# Temperature sensitivity of indium content from the lost fraction

> **Statement.** Indium and gallium reach the surface of a growing dilute InGaN layer at rates $f$ and $g$, with $r=f/g$. Indium desorbs with rate constant $k=\nu e^{-E/(k_BT)}$. Then
> $$x=\frac{r}{1+k/g},\qquad \frac{dx}{dT}=-x\left(1-\frac{x}{r}\right)\frac{E}{k_BT^2},$$
> and the apparent activation energy of the indium content is $E$ times the fraction of indium lost.

The premises are:

- $f$, $g$, $\nu$ and $E$ do not depend on temperature.
- All gallium stays in the layer.
- Indium atoms act independently of one another.
- An exposed indium atom is buried at the constant rate $g$.
- $x\ll1$.

The comments below take the statement piece by piece.

## 1. On "rates $f$ and $g$"

Both rates count atoms per metal site of the surface and per second, so $f$, $g$ and $k$ share the unit s$^{-1}$, and $r$ and $k/g$ are pure numbers. A monolayer holds one metal atom per metal site. Gallium alone therefore builds $g$ monolayers per second. Indium adds to this rate, and the dilute premise drops that addition. Comment 12 restores it.

The content $x$ is the share of metal sites in the solid that hold indium. The ratio $r$ describes the supply. The two agree in the dilute model when $k=0$.

## 2. On "$1+k/g$": the smallest model

Take one indium atom with one surface state and two exits, burial and desorption. In a short time $dt$ the exposed atom is buried with probability $g\,dt$ and desorbs with probability $k\,dt$, whatever its age. The probabilities of being on the surface, buried and desorbed obey

$$\dot P_S=-(g+k)P_S,\qquad \dot P_B=gP_S,\qquad \dot P_D=kP_S,$$

with $P_S(0)=1$ and $P_B(0)=P_D(0)=0$. The first equation gives $P_S=e^{-(g+k)t}$. Integration of the second gives

$$P_B(t)=\frac{g}{g+k}\left(1-e^{-(g+k)t}\right).$$

For $t\to\infty$ the atom is buried with probability $p$ and lost with probability $L$:

$$p=\frac{g}{g+k}=\frac{1}{1+k/g},\qquad L=1-p=\frac{k}{g+k}.$$

Neither exit can be removed. Without desorption, $p=1$ at every temperature and there is no sensitivity. Without burial, $p=0$ and there is no indium content to differentiate.

## 3. On "$x=r/(1+k/g)$": from one atom to a composition

Per metal site and second, $f$ indium atoms arrive and on average $fp$ of them are buried. In the same time $g$ gallium atoms are built in. In the dilute model the ratio of indium to all metal atoms is replaced by the ratio of indium to gallium:

$$x=\frac{fp}{g}=rp=\frac{r}{1+k/g}.$$

This also identifies the bracket in the derivative. Since $x/r=p$, the quantity $1-x/r$ is $L$, the fraction of the supplied indium that desorbs. It is a fraction of the indium supply, and it differs from the gallium share $1-x$ of the solid.

## 4. On the same formula for a whole surface

Let $\theta$ be the mean number of exposed indium atoms per metal site on a surface with many sites. Arrival, burial and desorption give

$$\dot\theta=f-(g+k)\theta .$$

The steady value is $\theta=f/(g+k)$, which is the arrival rate times the mean stay $1/(g+k)$ of one atom. Indium enters the solid at the rate $g\theta$ per site while the layer grows at $g$ monolayers per second, so $x=g\theta/g=\theta$. Hence

$$x=\frac{f}{g+k}=\frac{r}{1+k/g}.$$

The many-site balance and the one-atom model agree for every $k/g$. The balance is linear in $\theta$, so more sites change the number of atoms and leave the branching between the two exits as it was.

## 5. On the derivative

Write $b=1/(k_BT)$ and $\kappa=k/g$. Because $\kappa\propto e^{-Eb}$, its derivative is $d\kappa/db=-E\kappa$. From $\ln x=\ln r-\ln(1+\kappa)$,

$$\frac{d\ln x}{db}=\frac{E\kappa}{1+\kappa}=EL=E\left(1-\frac{x}{r}\right).$$

With $db/dT=-1/(k_BT^2)$ this becomes

$$\frac{dx}{dT}=-x\left(1-\frac{x}{r}\right)\frac{E}{k_BT^2}.$$

The factor $L$ has a direct reading. The total exit rate is $g+k$, and desorption supplies the share $L$ of it. A relative change $d\ln k$ therefore changes the total by the relative amount $L\,d\ln k$. The content is $f$ divided by that total, so it falls by the same relative amount.

## 6. On "apparent activation energy": the sign

The content falls on heating, so the local fit is written here as $x\propto e^{+E_{\rm app}/(k_BT)}$, which defines

$$E_{\rm app}=\frac{d\ln x}{d(1/k_BT)}=-k_BT^2\frac{d\ln x}{dT}=EL .$$

With the convention $x\propto e^{-E_a/(k_BT)}$ the same slope reads $E_a=-EL$. The size is unchanged and the sign is reversed.

Two limits follow. For $k\ll g$ the lost fraction tends to zero, and $E_{\rm app}$ with it. For $k\gg g$ the lost fraction tends to one, $E_{\rm app}$ tends to $E$, and $x$ tends to $f/k$. Between these limits $E_{\rm app}$ depends on temperature through $L$, so a graph of $\ln x$ against $1/T$ is curved.

## 7. On the numbers for an underlayer at 850 °C

The model underlayer has the assumed values $E=$ 2.8 eV, $\nu=$ 10¹³ s$^{-1}$, $g=$ 0.25 s$^{-1}$ and $r=$ 0.1. The numbers below belong to this model. At $T=$ 1123.15 K the chain of results is:

- desorption rate constant: $k=$ 2.73 s$^{-1}$
- rate ratio: $k/g=$ 10.9
- mean stay on the surface: $1/(g+k)=$ 0.336 s
- buried fraction: $p=$ 0.0839
- lost fraction: $L=$ 0.916
- indium content: 0.839 %
- apparent activation energy: $EL=$ 2.56 eV
- change of content on heating: −0.0198 percentage points per kelvin

Most of the indium is lost, and $E_{\rm app}$ falls short of $E$ by $Ep=$ 0.235 eV. The relative change of the content is −2.36 % per kelvin.

The passage between the two limits of comment 6 is plotted as the indium content on a logarithmic scale against inverse temperature, with $E=$ 2.8 eV, $\nu=$ 10¹³ s$^{-1}$, $g=$ 0.25 s$^{-1}$ and $r=$ 0.1 held fixed. On heating, towards the left, the curve leaves the level line $x=r$ and bends towards the steep line $x=f/k$, so its local slope grows with the lost fraction. The two limiting lines cross at $k=g$, at 1037 K, where half the indium is lost.

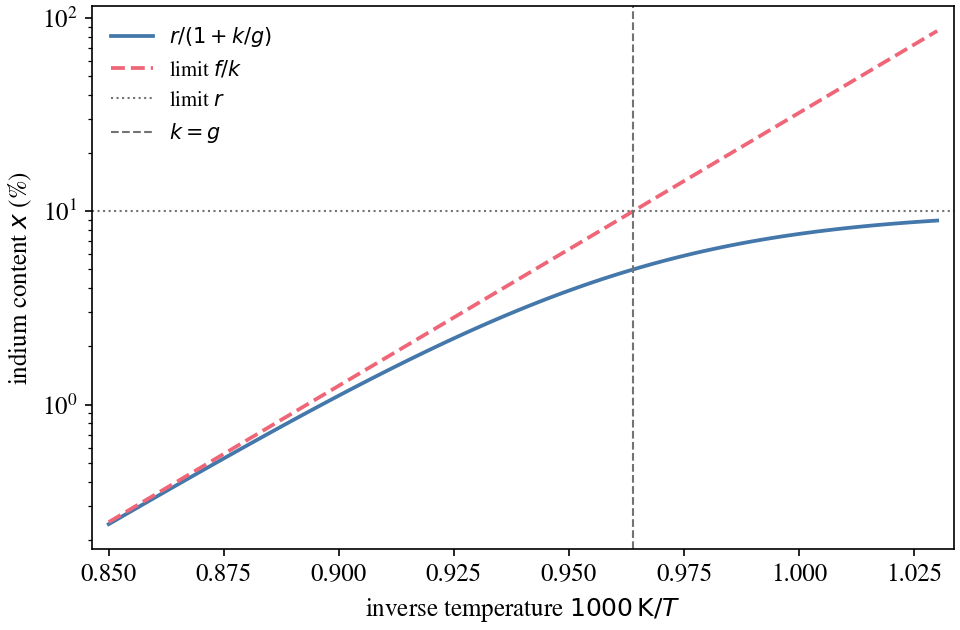

## 8. On "sensitivity": relative and absolute

The same model at three temperatures gives:

| Temperature (°C) | $L$ | $x$ (%) | $E_{\rm app}$ (eV) | $-dx/dT$ (percentage points per K) |
|---:|---:|---:|---:|---:|
| 800 | 0.739 | 2.61 | 2.07 | 0.0544 |
| 850 | 0.916 | 0.839 | 2.56 | 0.0198 |
| 900 | 0.974 | 0.260 | 2.73 | 0.00598 |

Down the table the apparent energy rises while the absolute slope falls. The apparent energy measures the relative change and follows $L$. The absolute slope contains the product $xL=rp(1-p)$. At fixed $T$ and $r$, with $k/g$ varied through the growth rate, this product is largest at $p=1/2$, where half the indium is lost. All three rows lie on the side where more than half is lost.

## 9. On a finite temperature step

The derivative describes a small step. For a step from $T_1$ to $T_2$, set

$$u=\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right),\qquad \kappa_2=\kappa_1e^{u}.$$

Then, with $L_1=\kappa_1/(1+\kappa_1)$,

$$\frac{x_2}{x_1}=\frac{1+\kappa_1}{1+\kappa_1e^{u}}=\frac{1}{1+L_1(e^{u}-1)} .$$

For small $u$ the right side is $1-L_1u$ to first order, which is the differential result again.

Heating the model underlayer by 10 K gives $u=$ 0.255 and lowers the content from 0.839 % to 0.663 %. The straight line with the slope at $T_1$ predicts 0.641 %, so it overstates this drop.

The formula also fixes the flux change that restores the content:

- **Both metal fluxes scaled together.** The ratio $r$ stays fixed, so $k/g$ must return to its old value. Both fluxes are multiplied by $e^u=$ 1.29.
- **Indium flux alone scaled.** The content is proportional to $f$ at fixed $g$ and $T$. The indium flux is multiplied by $1+L_1(e^u-1)=$ 1.27.

The second factor is the smaller one because $L_1<1$ and $u>0$.

## 10. On recovering $E$ from compositions

A slope of $\ln x$ gives $EL$. To obtain $E$ itself, solve $x=r/(1+k/g)$ for the rate ratio:

$$\frac{r}{x}-1=\frac{k}{g},\qquad \ln\left(\frac{r}{x}-1\right)=\ln\frac{\nu}{g}-\frac{E}{k_BT}.$$

The left side is the logarithm of lost over buried indium. Against $1/T$ it is a straight line of slope $-E/k_B$ for any lost fraction between zero and one.

The two model contents of comment 9 show the difference. The slope of $\ln x$ between them gives 2.591 eV. This is the average of $EL$ over the interval in $1/T$, and it lies between the end values 2.565 eV and 2.614 eV. The slope of $\ln(r/x-1)$ gives 2.800 eV, the value of $E$ that was put in.

The growth rate offers a second route to $L$. At fixed $r$ and $T$,

$$\frac{d\ln x}{d\ln g}=\frac{k/g}{1+k/g}=L .$$

The relative response to growth rate is the lost fraction, and the ratio of $E_{\rm app}$ to this response is $E$.

## 11. On "buried at the constant rate $g$"

The factor $L$ rests on burial that is independent of the atom's age. Replace it by a fixed exposure: each indium atom stays uncovered for the time $\tau=1/g$ and is then sealed in. It survives with probability $S=e^{-k\tau}$, and

$$\frac{d\ln S}{d(1/k_BT)}=Ek\tau=E\ln\frac1S .$$

For equal buried fractions, $S=p$, the two burial laws give $E(1-p)$ and $E\ln(1/p)$. The second is larger for $0<p<1$, because

$$\ln\frac1p=\int_p^1\frac{dv}{v}>\int_p^1dv=1-p .$$

With the buried fraction of comment 7, fixed exposure gives 6.94 eV, against 2.56 eV for constant-rate burial. The first number exceeds $E$. Constant-rate burial cannot produce such a value, since $L\le1$.

To first order in the lost fraction the two laws agree: $\ln(1/p)=-\ln(1-L)=L+L^2/2+\dots$

## 12. On "dilute"

Now let indium contribute to the growth rate, and keep the other premises. The total rate $G$ in monolayers per second obeys $g=G(1-x)$, and exposed atoms are buried at the rate $G$. The indium balance $f=(G+k)x$ becomes

$$r=\frac{x}{1-x}+\kappa x,$$

or

$$\kappa x^2-(1+\kappa+r)x+r=0 .$$

The quadratic equals $r>0$ at $x=0$ and $-1$ at $x=1$, so one root lies between them:

$$x=\frac{1+\kappa+r-\sqrt{(1+\kappa+r)^2-4\kappa r}}{2\kappa}.$$

Differentiating the balance with respect to $b=1/(k_BT)$ at fixed $r$ gives

$$\left[\frac1{(1-x)^2}+\kappa\right]\frac{dx}{db}=E\kappa x,$$

$$E_{\rm app}=\frac{E\kappa}{\kappa+(1-x)^{-2}} .$$

The lost fraction in this balance is $kx/f=\kappa/[\kappa+(1-x)^{-1}]$. For $x>0$ the term $(1-x)^{-2}$ in the denominator of $E_{\rm app}$ is larger than the term $(1-x)^{-1}$ in that of the lost fraction, so the apparent energy lies below $E$ times the lost fraction. The two denominators coincide for $x\to0$, which is where the dilute premise enters.

For the model underlayer the fuller balance gives 0.8388 % indium, against 0.8394 % from the dilute formula. The apparent energy is 2.561 eV, against 2.565 eV. It is lower by 0.14 %.

## 13. On "do not depend on temperature"

Suppose that the burial rate also varies, as $g\propto e^{-A/(k_BT)}$, and that $f$ is adjusted to keep $r$ fixed. Then $k/g\propto e^{-(E-A)/(k_BT)}$, and the steps of comment 5 give

$$E_{\rm app}=(E-A)L .$$

The lost fraction remains as the factor, and the energy beside it belongs to the ratio of the two exit rates. For $A=E$ the branching does not change with temperature and the sensitivity vanishes, however much indium is lost.

A prefactor $\nu\propto T^m$ acts in a similar way. With constant $g$, $k_BT^2\,d\ln k/dT=E+mk_BT$, so $E_{\rm app}=(E+mk_BT)L$. Setting $A=0$ and $m=0$ returns

$$E_{\rm app}=E\left(1-\frac{x}{r}\right).$$